Dear Karin,

How far does a hot O atom run along Al(111) after O₂ has come apart, if only the electrons of the metal brake it? In the model below the answer is 10.6 nm. A calculation that takes the electron density from the bulk of the metal gives a range too short by a factor of 3.79. I set out that wrong calculation first, then what gives it away, and then the mended one.

PREMISES AND CONVENTIONS

The atom has mass m = 15.999 amu and moves parallel to a flat surface at constant height, with an assumed initial kinetic energy E₀ = 1 eV. The friction coefficient η is defined by the mean force F = −ηv on a slow atom of velocity v. Corrugation, lattice vibrations and the random part of the electronic force are left out.

The metal is a model free-electron metal. Its bulk density n_b is that of one electron per sphere of radius r_s, with r_s assumed to be 2 Bohr radii. Outside the surface edge, at heights z ≥ 0, I assume the density

(1)  n(z) = n_b exp(−z/λ),

with an assumed decay length λ = 0.05 nm. The atom runs at an assumed height z_a = 0.1 nm. All ranges and times below therefore belong to this model surface and are not measured properties of Al(111).

The density n counts both spins, so that kF = (3π²n)^(1/3) for a uniform gas at zero temperature. With phase shifts δ_l taken at the Fermi level, the friction coefficient in such a gas is

(2)  η = (4πħn/kF) Σ (l+1) sin²(δ_l − δ_(l+1)),  l = 0, 1, 2, …

I derive this in the mended part.

The phase shifts come from a simple model of the O atom. For a neutral atom that is fully screened by an unpolarised gas, the Friedel sum rule reads

(3)  (2/π) Σ (2l+1) δ_l = 8,

where 8 is the nuclear charge number and the phase shifts are counted so that bound states are included. I assume that the s channel holds two bound states and does not scatter at the Fermi level, δ₀ = 2π, and that δ_l = 0 for l ≥ 2. Then 4 + 6δ₁/π = 8, so δ₁ = 2π/3. The sum in (2) becomes

sin²(δ₀ − δ₁) + 2 sin²(δ₁ − δ₂) = 3/4 + 3/2 = 9/4.

With n = kF³/(3π²), equation (2) reduces to

(4)  η = 3ħkF²/π.

THE ATTEMPT THAT GOES WRONG (do not use its results)

Line A. The atom moves on a metal, so I insert the density of the metal: n = n_b = 3/(4πr_s³) = 201 nm⁻³.

Line B. This gives kF = 18.1 nm⁻¹.

Line C. Equation (4) gives η = 3.31 × 10⁻¹⁴ kg/s, hence m/η = 0.802 ps.

Line D. The initial speed is v₀ = √(2E₀/m) = 3470 m/s. A velocity that decays as exp(−ηt/m) carries the atom over the distance v₀m/η = 2.79 nm.

Wrong conclusion: the hot O atom comes to rest after 2.79 nm.

THE SYMPTOM

Lines A to D never use the height of the atom. They therefore give the same friction coefficient and the same range for an O atom that flies parallel to the surface at any distance from it.

Now let z grow without limit. The density (1) tends to zero, and no electrons are left to take up momentum. The friction coefficient must tend to zero as well, yet line C keeps it at 3.31 × 10⁻¹⁴ kg/s. An atom in empty space would be stopped by a metal that it does not touch.

THE FAULTY LINE

Line A is at fault. The density in (2) is that of the gas in which the atom is immersed, because the electrons that strike the atom carry the momentum away. The bulk density describes electrons in another place. Lines B to D follow correctly from line A and hand its error on.

THE MENDED DERIVATION

Step 1: choose the gas. I use the local-density premise: the surroundings of the atom are replaced by a uniform gas whose density is that of the clean surface at the position of the nucleus, n(z_a). The atom's own electrons are not part of this density; they enter through the phase shifts.

Step 2: add up the momentum. In the frame of the atom, which moves along +z′ (a direction in the surface), the occupied electron states fill a sphere of radius kF whose centre lies at −q, with q = m_e v/ħ. The atom acts as a fixed, spherically symmetric potential, so scattering is elastic. An electron of wave number k deflected by the angle θ gives up, on average over the azimuth, the momentum ħk(1 − cos θ) along its original direction. With the transport cross section

σ_tr(k) = ∫ (1 − cos θ) |A(θ)|² dΩ,

where A is the scattering amplitude, the force is

F = 2 ∫ d³k/(2π)³ (ħk_z′)(ħk/m_e) σ_tr(k),

taken over the displaced sphere.

The Pauli principle does not change this expression. It multiplies the rate from k to k′ by 1 − f(k′), with f the occupation. The additional term contains f(k)f(k′) times the momentum difference, which changes sign when k and k′ are exchanged, while the scattering rate does not. The term sums to zero.

Step 3: keep the first order in v. A sphere centred at zero gives no force, by symmetry. The displacement adds a layer of thickness −q cos θ_k at k = kF, where θ_k is the angle between k and the direction of motion. Since ∫ cos²θ_k dΩ = 4π/3,

F = −[2/(2π)³] (4π/3) kF² q (ħ²kF²/m_e) σ_tr(kF) = −nħkF σ_tr(kF) v.

Thus

(5)  η = nħkF σ_tr(kF).

The expansion requires v to be small against the Fermi velocity ħkF/m_e. At the height z_a the ratio is 0.00322 at the start, and it falls as the atom slows down.

Step 4: insert the phase shifts. The amplitude is

A(θ) = (1/k) Σ (2l+1) exp(iδ_l) sin δ_l P_l(cos θ).

Orthogonality of the Legendre polynomials, together with (2l+1) cos θ P_l = (l+1)P_(l+1) + lP_(l−1), gives

σ_tr = (4π/k²) Σ (l+1) [sin²δ_l + sin²δ_(l+1) − 2 sin δ_l sin δ_(l+1) cos(δ_l − δ_(l+1))].

The bracket equals sin²(δ_l − δ_(l+1)). Inserted in (5) at k = kF, this is equation (2).

Step 5: insert the local density. Line A is replaced by

n = n(z_a) = n_b exp(−z_a/λ) = 27.3 nm⁻³.

The Fermi wave number belongs to the same gas, so kF = (3π²n(z_a))^(1/3) = 9.31 nm⁻¹. Equation (4) now gives η = 8.73 × 10⁻¹⁵ kg/s. As z_a grows without limit this coefficient goes to zero, and the symptom is gone.

Step 6: follow the atom. From m dv/dt = −ηv,

v(t) = v₀ exp(−ηt/m),  E(t) = E₀ exp(−2ηt/m).

Integrating the velocity over all times gives the flat-surface range

(6)  L = mv₀/η = √(2mE₀)/η = 10.6 nm.

If two such atoms start from one point in opposite directions, they come to rest 2L = 21.1 nm apart.

You may prefer to stop counting when the kinetic energy has dropped to a threshold E_c. The path up to that moment is L(1 − √(E_c/E₀)). For an assumed threshold of 0.1 eV it is 7.23 nm.

Step 7: the vibration. Let the atom be bound sideways at the same height by a force −mω₀²x. Then m d²x/dt² + η dx/dt + mω₀²x = 0. For ω₀ > η/(2m) the solution is a cosine of period T multiplied by exp(−ηt/(2m)). After each period both x and dx/dt have shrunk by exp(−ηT/(2m)), so the energy has shrunk by exp(−ηT/m). The energy lifetime of the vibration is therefore m/η = 3.04 ps. The energy of the freely running atom has the decay time m/(2η), half as long.

THE SIZE OF THE ERROR

In each line the first value is wrong (bulk density) and the second is mended (density at the atom).

Friction coefficient, kg/s: 3.31 × 10⁻¹⁴ | 8.73 × 10⁻¹⁵
Range, nm: 2.79 | 10.6
Vibrational energy lifetime, ps: 0.802 | 3.04
Fraction of E₀ left after 1 ps of free motion: 0.0827 | 0.518

In this model the phase shifts do not depend on the density, so η varies as kF², that is, as n^(2/3). The slip therefore multiplies the friction coefficient by

(7)  [n_b/n(z_a)]^(2/3) = exp(2z_a/(3λ)) = 3.79,

and divides the range and the lifetime by the same factor. The initial energy and the mass cancel from this ratio. If you use phase shifts that vary with density, take them at n(z_a) too, since (2) needs them at the Fermi level of the gas around the atom.

A half-mended calculation is also wrong. Suppose you put n(z_a) into the prefactor of (2) but leave kF at its bulk value. The friction coefficient then comes out too small by the factor [n(z_a)/n_b]^(1/3), and the range becomes 20.6 nm, too long by a factor of 1.95. Density and Fermi wave number have to change together.

Step 6 gives the range L, plotted here on a logarithmic scale against the height z_a, with E₀ = 1 eV, r_s = 2 Bohr radii and λ = 0.05 nm held fixed. With the density at the atom the range grows exponentially with the height, while the bulk density gives the same range at every height. The half-mended range rises too steeply, and the three calculations agree only at z_a = 0.

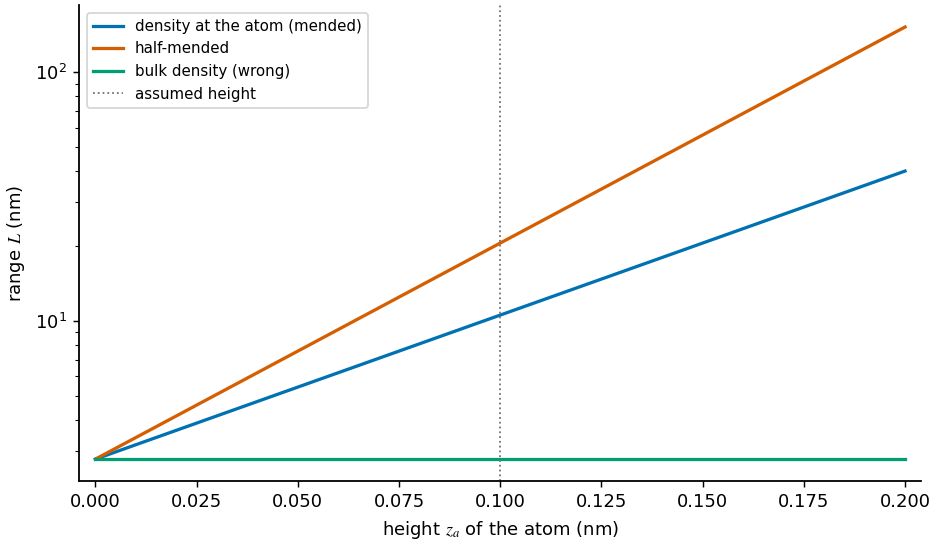

Equation (7) also tells you how well the height must be known. Raising the atom by 0.01 nm multiplies the range by exp(2Δz/(3λ)) = 1.14. 

Yours,
Anton